\section*{Parabolic natural length of a cylindrical gate-all-around wire}

\subsection*{Question}

A vertical semiconductor pillar of radius $R$ and permittivity $\varepsilon_s$ is surrounded by a coaxial insulator of thickness $t_i$ and permittivity $\varepsilon_i$, and then by a gate. The radial coordinate is $r$, and $z$ runs along the channel from the source end $z=0$ to the drain end $z=L$.

\begin{enumerate}
\item[(a)] Find the condition that the gate imposes on the potential at $r=R$.
\item[(b)] Represent the potential in the pillar by a parabola in $r$ and express its coefficients through the axis potential.
\item[(c)] Derive the differential equation of the axis potential and its natural length $\lambda$. Check $\lambda$ with Gauss's law for a long wire.
\item[(d)] Find how a change of the drain potential acts on the axis at mid-channel.
\item[(e)] Find the decay length that the same model gives without the parabola.
\item[(f)] Evaluate the results for a silicon pillar with an SiO$_2$ gate insulator.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The structure and its potential $\varphi(r,z)$ are axially symmetric.
\item The pillar is uniformly doped with acceptors of density $N_A$ and fully depleted. Its charge density is $-qN_A$, with $q>0$ the elementary charge. Mobile charge is left out.
\item The insulator and its interface with the pillar carry no charge. The potential $\varphi$ is continuous at $r=R$.
\item At the gate, $\varphi(R+t_i,z)=\Phi_g$, independent of $z$. The work-function difference is contained in $\Phi_g$.
\item In the insulator the axial term $\partial^2\varphi/\partial z^2$ of Laplace's equation is dropped. In the pillar it is kept.
\item In the pillar $\varphi$ is a polynomial of second degree in $r$, and Poisson's equation is imposed on the axis $r=0$.
\end{enumerate}

The permittivities are absolute. Since they enter $\lambda$ as a ratio, relative permittivities may be inserted there.

\subsection*{Solution}

\paragraph{(a) Condition at the interface.}
By premises 3 and 5 the potential in the insulator obeys
\begin{equation}
\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\varphi}{\partial r}\right)=0,
\qquad R<r<R+t_i .
\end{equation}
Hence $r\,\partial\varphi/\partial r$ does not depend on $r$, and $\varphi$ is a constant plus a multiple of $\ln r$. Let $\varphi_s(z)=\varphi(R,z)$ be the surface potential, and define
\begin{equation}
\ell=\ln\left(1+\frac{t_i}{R}\right).
\end{equation}
The values $\varphi_s$ at $r=R$ and $\Phi_g$ at $r=R+t_i$ fix both constants:
\begin{equation}
\varphi(r,z)=\varphi_s(z)+\left[\Phi_g-\varphi_s(z)\right]\frac{\ln(r/R)}{\ell}.
\end{equation}
The slope on the insulator side of the interface is therefore $(\Phi_g-\varphi_s)/(R\ell)$. Without interface charge the normal component of the displacement is continuous, so
\begin{equation}
\varepsilon_s\left.\frac{\partial\varphi}{\partial r}\right|_{r=R^-}
=\frac{\varepsilon_i}{R\,\ell}\left[\Phi_g-\varphi_s(z)\right].
\label{eq:interface}
\end{equation}

\paragraph{(b) Coefficients of the parabola.}
Premise 6 gives $\varphi=c_0(z)+c_1(z)\,r+c_2(z)\,r^2$. The radial part of the Laplacian of the linear term is $c_1/r$, which diverges on the axis. The charge density is finite there, so $c_1=0$. At $r=0$ the parabola equals the axis potential $\varphi_c(z)$, so $c_0=\varphi_c$ and
\begin{equation}
\varphi(r,z)=\varphi_c(z)+c_2(z)\,r^2 .
\label{eq:parabola}
\end{equation}
At the surface this gives the slope $2c_2R$ and the potential $\varphi_s=\varphi_c+c_2R^2$. Insertion in \eqref{eq:interface} yields
\begin{equation}
2\varepsilon_s c_2R=\frac{\varepsilon_i}{R\,\ell}\left(\Phi_g-\varphi_c-c_2R^2\right).
\end{equation}
Multiply by $R\ell/\varepsilon_i$ and collect the terms with $c_2$:
\begin{equation}
c_2\left(R^2+\frac{2\varepsilon_s}{\varepsilon_i}R^2\ell\right)=\Phi_g-\varphi_c .
\end{equation}
The bracket is an area. Writing it as $4\lambda^2$ gives
\begin{equation}
c_2(z)=\frac{\Phi_g-\varphi_c(z)}{4\lambda^2},
\qquad
\lambda^2=\frac{\varepsilon_sR^2}{2\varepsilon_i}\ln\left(1+\frac{t_i}{R}\right)+\frac{R^2}{4}.
\label{eq:lambda}
\end{equation}
Part (c) shows that $\lambda$ is the natural length.

\paragraph{(c) Equation of the axis potential.}
Poisson's equation in the pillar reads
\begin{equation}
\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\varphi}{\partial r}\right)
+\frac{\partial^2\varphi}{\partial z^2}=\frac{qN_A}{\varepsilon_s}.
\label{eq:poisson}
\end{equation}
For the parabola \eqref{eq:parabola} the radial term is $(1/r)\,\partial(2c_2r^2)/\partial r=4c_2$. The axial term is $\varphi_c''+c_2''r^2$, where primes denote derivatives with respect to $z$. On the axis the last part vanishes, and \eqref{eq:poisson} becomes
\begin{equation}
\varphi_c''+4c_2=\frac{qN_A}{\varepsilon_s}.
\end{equation}
With $c_2$ from \eqref{eq:lambda} this is the required equation:
\begin{equation}
\boxed{\;\frac{d^2\varphi_c}{dz^2}-\frac{\varphi_c-\Phi_g}{\lambda^2}=\frac{qN_A}{\varepsilon_s}\;}
\label{eq:axis}
\end{equation}
Its homogeneous solutions are $e^{z/\lambda}$ and $e^{-z/\lambda}$. Disturbances of the axis potential thus decay over the length
\begin{equation}
\boxed{\;\lambda=\sqrt{\frac{\varepsilon_sR^2}{2\varepsilon_i}\ln\left(1+\frac{t_i}{R}\right)+\frac{R^2}{4}}\;}
\end{equation}
The first term under the root stems from the potential drop across the insulator, the second from the drop between axis and surface. For $t_i\to0$ the first term vanishes and $\lambda\to R/2$.

Away from the axis, the left side of \eqref{eq:poisson} exceeds the right side by $c_2''r^2$. This residual vanishes at every radius if $\varphi_c$ does not depend on $z$. The long wire therefore provides an independent check.

\emph{Check with Gauss's law.} In a long wire the field is radial. A coaxial cylinder of radius $r$ encloses the charge $-qN_A\pi r^2$ per length if $r<R$, and $-qN_A\pi R^2$ if $r>R$. Division by $2\pi r$ and the permittivity gives the field, and its negative is the slope of the potential:
\begin{equation}
\frac{d\varphi}{dr}=\frac{qN_A r}{2\varepsilon_s}\quad(r<R),
\qquad
\frac{d\varphi}{dr}=\frac{qN_AR^2}{2\varepsilon_i r}\quad(R<r<R+t_i).
\end{equation}
Integration from the axis to the gate yields
\begin{equation}
\Phi_g-\varphi_c=\frac{qN_AR^2}{4\varepsilon_s}+\frac{qN_AR^2}{2\varepsilon_i}\,\ell
=\frac{qN_A}{\varepsilon_s}\lambda^2 .
\end{equation}
Equation \eqref{eq:axis} with $\varphi_c''=0$ gives the same difference, which confirms both terms of $\lambda^2$.

\paragraph{(d) Influence of the drain.}
Let $\varphi_\infty=\Phi_g-qN_A\lambda^2/\varepsilon_s$ be the long-wire value, and set $u=\varphi_c-\varphi_\infty$. Then \eqref{eq:axis} reduces to $u''=u/\lambda^2$. Let the axis potential be fixed at $\Phi_S$ at the source end and at $\Phi_D$ at the drain end. With $u_S=\Phi_S-\varphi_\infty$ and $u_D=\Phi_D-\varphi_\infty$ the solution is
\begin{equation}
u(z)=\frac{u_S\sinh\left[(L-z)/\lambda\right]+u_D\sinh(z/\lambda)}{\sinh(L/\lambda)} .
\end{equation}
Each term satisfies the differential equation, and the sum takes the values $u_S$ and $u_D$ at the ends. At $z=L/2$ the identity $\sinh(2y)=2\sinh y\cosh y$ with $y=L/(2\lambda)$ gives
\begin{equation}
u(L/2)=\frac{u_S+u_D}{2\cosh\left[L/(2\lambda)\right]} .
\end{equation}
If $\Phi_D$ changes by $\Delta\Phi_D$ while $\Phi_S$, $\Phi_g$ and $N_A$ stay fixed, the mid-channel axis potential changes by
\begin{equation}
\Delta\varphi_c(L/2)=\frac{\Delta\Phi_D}{2\cosh\left[L/(2\lambda)\right]} .
\label{eq:drain}
\end{equation}

\paragraph{(e) Decay length without the parabola.}
Keep premises 1 to 5 and replace premise 6 by Poisson's equation at every radius of the pillar. The difference $\psi$ between the potential and the long-wire solution obeys Laplace's equation in the pillar. Subtracting the two interface conditions \eqref{eq:interface} removes $\Phi_g$:
\begin{equation}
\varepsilon_s\left.\frac{\partial\psi}{\partial r}\right|_{r=R^-}=-\frac{\varepsilon_i}{R\,\ell}\,\psi(R,z).
\label{eq:robin}
\end{equation}
A separated solution that decays as $e^{-z/\Lambda}$ and is finite on the axis is $\psi\propto J_0(r/\Lambda)\,e^{-z/\Lambda}$, with $J_0$ the Bessel function. Set $x=R/\Lambda$ and use $J_0'=-J_1$. Then \eqref{eq:robin} becomes
\begin{equation}
g(x)\equiv\frac{xJ_1(x)}{J_0(x)}=\frac{\varepsilon_i}{\varepsilon_s\,\ell}.
\label{eq:bessel}
\end{equation}
The slowest decay belongs to the smallest positive root. From $(xJ_1)'=xJ_0$ follows
\begin{equation}
g'(x)=x+x\,\frac{J_1(x)^2}{J_0(x)^2}>0 .
\end{equation}
Between $x=0$ and the first zero of $J_0$, $g$ thus rises steadily from zero without bound. The interval contains one root, and this root gives the longest decay length $\Lambda$.

\paragraph{(f) Numerical illustration.}
The silicon pillar has $R=15$~nm and the SiO$_2$ layer has $t_i=3$~nm. The relative permittivity of silicon is 11.7 (compiled value at 300~K, Ioffe Institute). The oxide is modelled with an assumed relative permittivity of 3.9, so the lengths below are results of this model. The logarithm is $\ell=0.182$, and the two terms of \eqref{eq:lambda} are
\begin{equation}
\frac{\varepsilon_sR^2}{2\varepsilon_i}\,\ell=61.5\ \mathrm{nm}^2,
\qquad
\frac{R^2}{4}=56.2\ \mathrm{nm}^2 .
\end{equation}
Their sum gives the natural length
\begin{equation}
\boxed{\;\lambda=10.9\ \mathrm{nm}\;}
\end{equation}
For a channel of length $L=40$~nm, a rise of the drain-end potential by 0.1~V raises the mid-channel axis potential by 15.4~mV according to \eqref{eq:drain}.

With the same data the root of \eqref{eq:bessel} is $x=1.56$, hence $\Lambda=R/x=9.64$~nm. The parabolic length is 12.5\,\% larger than this value. Since both lengths rest on premises 1 to 5, the difference comes from imposing Poisson's equation on the axis instead of at every radius.

Replacing the parabola by the Bessel solution, as in part (e), shortens the decay length over the whole plotted range of insulator thickness $t_i$. The figure shows $\lambda$ and $\Lambda$ for a pillar of fixed radius $R=15$~nm, with the relative permittivities kept at 11.7 and 3.9. Both lengths grow as the insulator becomes thicker.

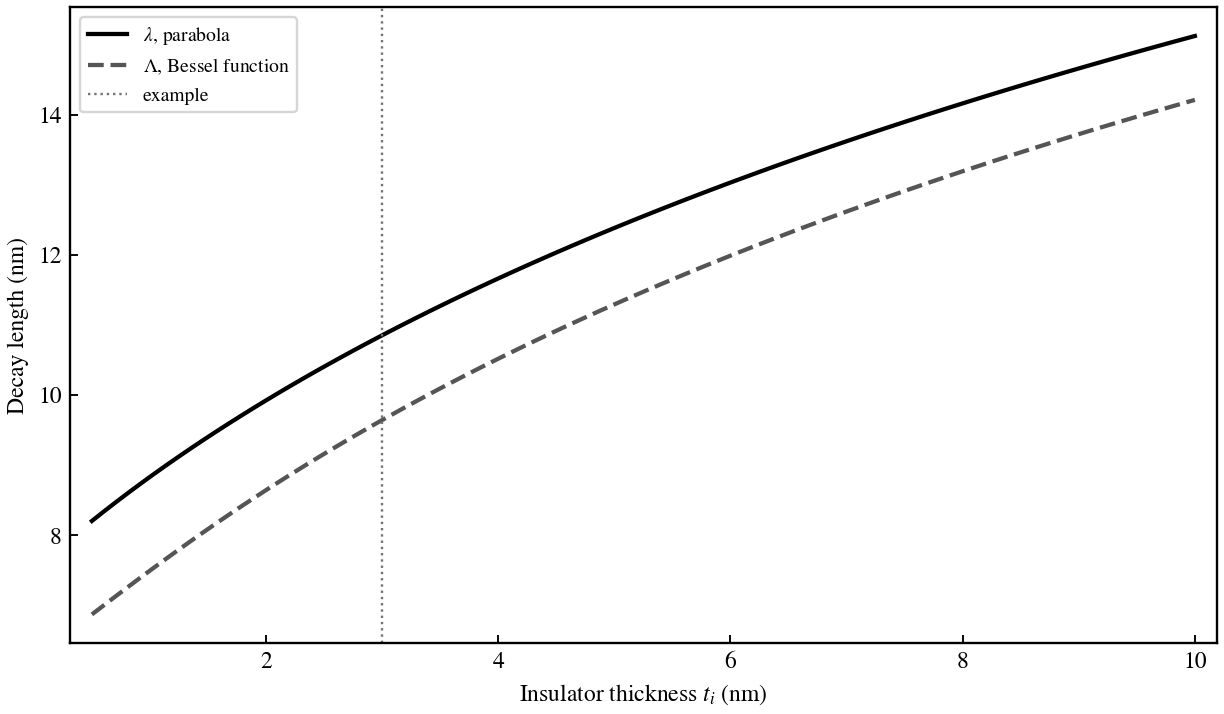

